Each point on this plot is a stress test on a transistor: some time at 2.4 V, some at 2.8 V, each divided by the lifetime $\tau$ at that voltage. The lines mark where the damage $D$, the loss of drain current, reaches 10 %. The black dots come from a simulated device with two damage mechanisms. One dominates at 2.8 V, the other at 2.4 V, each with the same share $s$. We want that share.

Look first at the two ends of the lines, where only one voltage is used. All four meet there, so no test at a single voltage can reveal $s$. The information is in the sag between the ends.

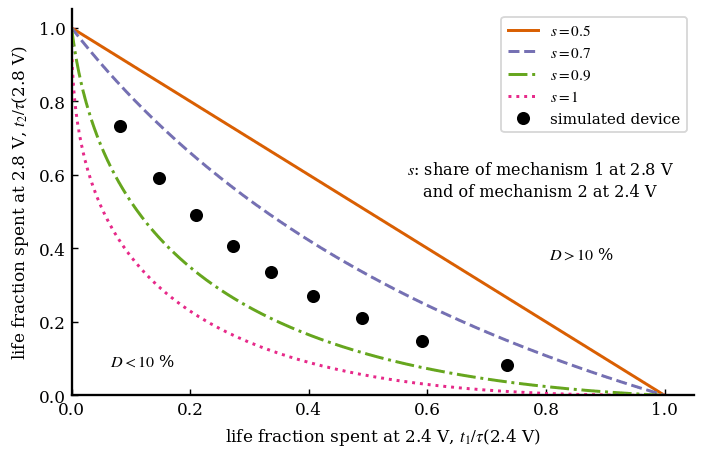

Why do they sag? Each mechanism's damage grows as time to the power $n = 0.45$, fast at first, then ever more slowly. Change the voltage, and the mechanism that has done little so far takes over, still on its steep early stretch. The limit comes sooner. On the orange line both voltages drive the same mixture, nothing fresh takes over, and life fractions simply add.

Now find the two lines that enclose the dots. They bracket $s$. To do better, go to the middle dot, where both life fractions equal the same number $x$. There the two mechanisms contribute equally, half the limit each:

$$\left[x\left(s^{1/n}+(1-s)^{1/n}\right)\right]^n=\tfrac12$$

I've solved this for three candidates:

| $s$ | $x$ |
|---|---|
| 0.75 | 0.37 |
| 0.80 | 0.34 |
| 0.85 | 0.30 |

Drop a vertical from the middle dot to the axis and choose your row. You should end up with a dominant mechanism that does four times the damage of the other in a test at one voltage.

One more thing from the formula: swap $s$ and $1-s$, and nothing changes. The sag tells us how unequally the work is divided, but not which mechanism leads at which voltage. For that, you'd have to tell the defects themselves apart.